# Edge-thick or centre-thick? Bull's-eye profiles in a TEOS batch furnace

## Problem

A hot-wall low-pressure CVD tube of radius $R_t$ = 125 mm holds a long coaxial stack of wafers of radius $R_w$ = 100 mm, separated by gaps $d$ = 10 mm. Tetraethyl orthosilicate (TEOS) decomposes in the gas to a reactive intermediate, which deposits oxide for a time $t$ = 1200 s. The four parameters below are assumed, so the numerical results belong to this model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Formation rate of the intermediate per gas volume | $G$ | 5.0 × 10¹⁴ cm⁻³ s⁻¹ |
| Diffusivity of the intermediate | $D$ | 500 cm²/s |
| First-order surface rate constant | $k$ | 20 cm/s |
| Silicon atoms per volume of film | $N$ | 2.0 × 10²² cm⁻³ |

Let $n$ be the number density of the intermediate and $r$ the distance from the tube axis. The premises are:

1. The state is steady, and temperature and TEOS concentration are uniform, so $G$, $D$ and $k$ are constants.
2. The intermediate has one sink: deposition at the flux $kn$ on both faces of each wafer and on the tube wall. The film grows from this flux alone, by one silicon atom per molecule.
3. The wafers have zero thickness, so their rims take up nothing. The boat is omitted.
4. Axial transport is neglected. The density depends on $r$ alone, and the intermediate moves by radial diffusion.
5. In parts (a) to (c), the annulus between the wafer edges and the tube wall is well mixed.

**(a)** Derive the thickness profile and the condition that decides whether the film is edge-thick or centre-thick.

**(b)** Find the thickness at the wafer centre and at the edge.

**(c)** Find the tube radius, or alternatively the gap, that gives a flat film. Evaluate also a tube of radius 103 mm.

**(d)** Replace premise 5 by radial diffusion in the annulus and find how the condition changes.

## Solution

### (a) Profile and criterion

By premise 4, one gap and the slice of annulus around it, both of height $d$, form a closed cell.

**Each region by itself.** An isolated, uniform region of volume $V$ and depositing area $S$ balances formation against loss, $GV=knS$. Its density is $n=(G/k)(V/S)$, proportional to its volume-to-surface ratio.

The gap has volume $\pi R_w^2d$ and two wafer faces of total area $2\pi R_w^2$. The annulus has volume $\pi(R_t^2-R_w^2)d$ and wall area $2\pi R_td$. Their densities in isolation would be

$$n_g=\frac{Gd}{2k},\qquad n_a=\frac{GL}{2k},\qquad L\equiv\frac{R_t^2-R_w^2}{R_t}. \tag{1}$$

The two volume-to-surface ratios are thus $d/2$ and $L/2$.

**Diffusion in the gap.** The two faces remove $2kn$ molecules per unit area and time from a layer of height $d$. The balance per unit volume is therefore

$$\frac{D}{r}\frac{\mathrm d}{\mathrm dr}\left(r\frac{\mathrm dn}{\mathrm dr}\right)-\frac{2k}{d}\,n+G=0. \tag{2}$$

The constant $n_g$ is a particular solution. The homogeneous part is the modified Bessel equation of order zero, whose solution finite on the axis is $I_0$. Hence

$$n(r)=n_g\left[1+B\,I_0(r/\lambda)\right],\qquad \lambda=\sqrt{\frac{Dd}{2k}}, \tag{3}$$

where $\lambda$ is the penetration length and $B$ a dimensionless amplitude. Define $\phi=R_w/\lambda$. Since $I_0'=I_1$, the flux through the mouth of the gap, counted positive towards the axis, is

$$J=D\left.\frac{\mathrm dn}{\mathrm dr}\right|_{R_w}=\frac{Dn_gB}{\lambda}\,I_1(\phi). \tag{4}$$

**Coupling to the annulus.** The well-mixed annulus has the edge density $n_e=n(R_w)$. What forms there either deposits on the wall or enters the gap:

$$G\pi(R_t^2-R_w^2)\,d=2\pi R_td\,kn_e+2\pi R_wd\,J.$$

Division by $2\pi R_tdk$ gives

$$n_e=n_a-\frac{R_wJ}{kR_t}. \tag{5}$$

Insert (3) and (4), divide by $n_g$ and use $n_a/n_g=L/d$:

$$B=\frac{L/d-1}{I_0(\phi)+\beta I_1(\phi)},\qquad \beta=\frac{R_wD}{R_tk\lambda}. \tag{6}$$

The film thickness is $h=knt/N$, so

$$h(r)=h_g\left[1+B\,I_0(r/\lambda)\right],\qquad h_g=\frac{Gdt}{2N}. \tag{7}$$

**The criterion.** The function $I_0$ rises monotonically with $r$, so any nonzero $B$ gives concentric thickness contours, a bull's-eye profile. The denominator in (6) is positive, so $B$ has the sign of $L-d$:

$$\boxed{\;\frac{R_t^2-R_w^2}{R_t}\;\begin{cases}>d & \text{edge-thick}\\ =d & \text{flat}\\ <d & \text{centre-thick}\end{cases}\;} \tag{8}$$

The region with the larger volume-to-surface ratio feeds the other. Under premises 1 to 5, geometry fixes the sign of the bull's-eye, while $k/D$ enters its amplitude and width. The rate $G$ cancels from the edge-to-centre ratio

$$U=\frac{h(R_w)}{h(0)}=\frac{1+BI_0(\phi)}{1+B}. \tag{9}$$

### (b) Thickness at centre and edge

With lengths in centimetres, the length to be compared with the gap is

$L$ = [(12.5 cm)² − (10 cm)²] / (12.5 cm) = 4.50 cm.

Since $L/d$ = 4.50 exceeds 1, the film is edge-thick. The other quantities are:

- $\lambda$ = √[(500 cm²/s)(1.0 cm) / (2 × 20 cm/s)] = 3.54 cm.
- $\phi$ = 2.83, for which $I_0(\phi)$ = 4.25 and $I_1(\phi)$ = 3.39.
- $\beta$ = (10 cm)(500 cm²/s) / [(12.5 cm)(20 cm/s)(3.54 cm)] = 5.66.
- $B$ = (4.50 − 1) / (4.25 + 5.66 × 3.39) = 0.150.
- $h_g$ = (5.0 × 10¹⁴ cm⁻³ s⁻¹)(1.0 cm)(1200 s) / (2 × 2.0 × 10²² cm⁻³) = 1.50 × 10⁻⁵ cm = 150 nm.

Equation (7) gives **172 nm at the centre** and **245 nm at the edge**, so $U$ = 1.42.

The edge density, $n_e$ = 2.04 × 10¹³ cm⁻³, lies between $n_g$ = 1.25 × 10¹³ cm⁻³ and $n_a$ = 5.62 × 10¹³ cm⁻³. By (5), the share of the annulus's production that diffuses into the stack is $1-n_e/n_a$, or 63.7 %.

**Balance of the cell.** Averaging (3) over the wafer gives $\bar n=n_g[1+2BI_1(\phi)/\phi]$. The two faces take up $2\pi R_w^2k\bar n$ = 2.13 × 10¹⁷ molecules per second, and the wall takes $2\pi R_td\,kn_e$ = 3.21 × 10¹⁶ per second. Their sum equals the production, $G\pi R_t^2d$ = 2.45 × 10¹⁷ per second.

### (c) Making the film flat

**Changing the tube.** Setting $L=d$ gives $R_t^2-dR_t-R_w^2=0$, with the positive root

$$R_t=\frac d2+\sqrt{R_w^2+\frac{d^2}{4}}. \tag{10}$$

The flat film requires $R_t$ = **105.1 mm**, a radial clearance of 5.12 mm. In the still narrower tube of radius 103 mm, $B$ = −0.0149 is negative. The flux $J$ then points outwards, and the wall draws the intermediate out of the gaps.

The distance $r$ runs from the wafer centre to the edge in the plot of the thickness (7), drawn for tube radii of 125, 105.1 and 103 mm with the gap fixed at $d$ = 10 mm. The film lies everywhere above the flat value $h_g$ = 150 nm when $L>d$, and everywhere below it when $L<d$. In both cases the departure is largest at the edge and decays inwards on the scale of the penetration length, $\lambda$ = 35.4 mm.

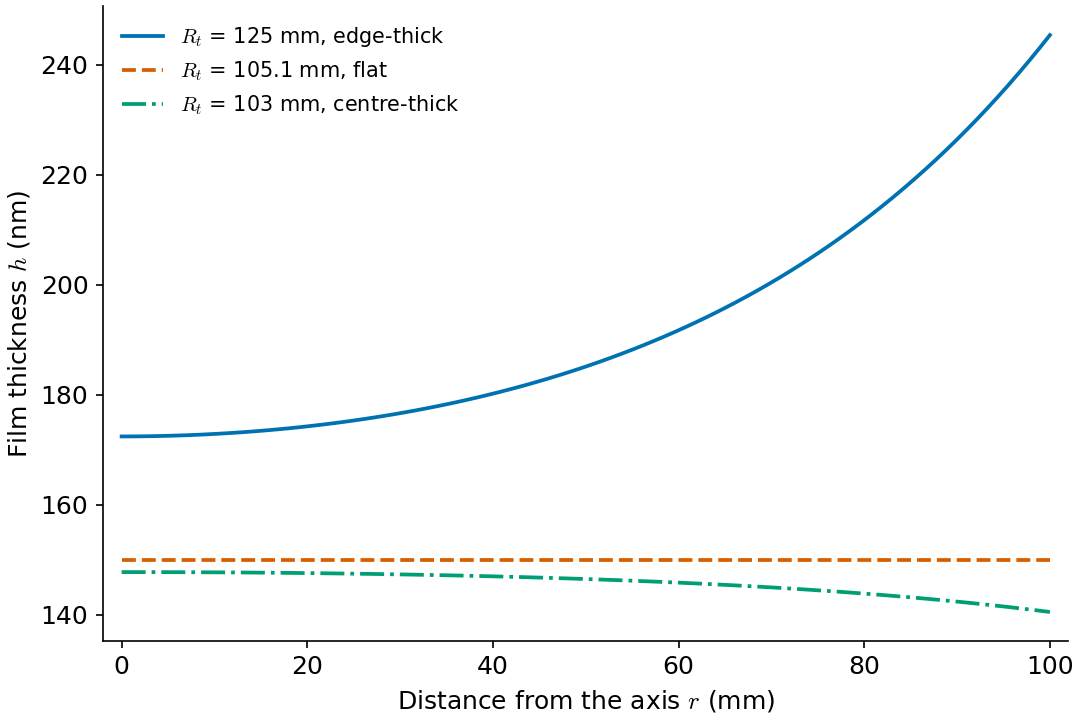

| $R_t$ (mm) | $L$ (mm) | Centre (nm) | Edge (nm) | $U$ | Profile |
|---|---|---|---|---|---|
| 125 | 45 | 172 | 245 | 1.42 | edge-thick |
| 105.1 | 10 | 150 | 150 | 1 | flat |
| 103 | 5.91 | 148 | 141 | 0.951 | centre-thick |

**Changing the gap.** In the original tube, the film is flat for $d=L$ = **45 mm**. A stack of the same length then holds 22.2 % as many wafers. Because $h_g$ is proportional to $d$, each receives 675 nm in the same time.

### (d) Radial diffusion in the annulus

Premises 1 to 4 remain. The annulus obeys (2) without the term $2kn/d$, and density and flux are continuous at $R_w$. One integration outwards from $R_w$ gives

$$Dr\frac{\mathrm dn}{\mathrm dr}=R_wJ-\frac G2\left(r^2-R_w^2\right). \tag{11}$$

The wall condition $-D\,\mathrm dn/\mathrm dr=kn$ at $R_t$ then yields $n(R_t)=n_a-R_wJ/(kR_t)$. A second integration of (11) gives

$$n(R_t)-n_e=\frac{R_wJ}{D}\ln\frac{R_t}{R_w}-\frac{GQ}{4D},$$

$$Q=2\int_{R_w}^{R_t}\frac{r^2-R_w^2}{r}\,\mathrm dr=R_t^2-R_w^2-2R_w^2\ln\frac{R_t}{R_w}.$$

Eliminating $n(R_t)$ leaves

$$n_e=\frac{G}{2k}\left(L+\frac{kQ}{2D}\right)-\frac{R_wJ}{kR_t}\left(1+\frac{kR_t}{D}\ln\frac{R_t}{R_w}\right).$$

This has the form of (5). Equations (6), (7) and (9) therefore hold with $L$ and $\beta$ replaced by

$$L^*=L+\frac{kQ}{2D},\qquad \beta^*=\beta\left(1+\frac{kR_t}{D}\ln\frac{R_t}{R_w}\right). \tag{12}$$

The flat film now requires $L^*=d$, and criterion (8) is the limit $k/D\to0$ at fixed geometry. The integrand of $Q$ is positive, so $L^*>L$: a tube with $L=d$ becomes edge-thick once diffusion across the annulus is included.

For the 125 mm tube, $Q$ = 11.6 cm², $L^*$ = 47.3 mm and $\beta^*$ = 6.29. These give $U$ = 1.415, against 1.423 with a well-mixed annulus. For the 105.1 mm tube of part (c) they give $U$ = 1.0012, an edge excess of 0.12 %.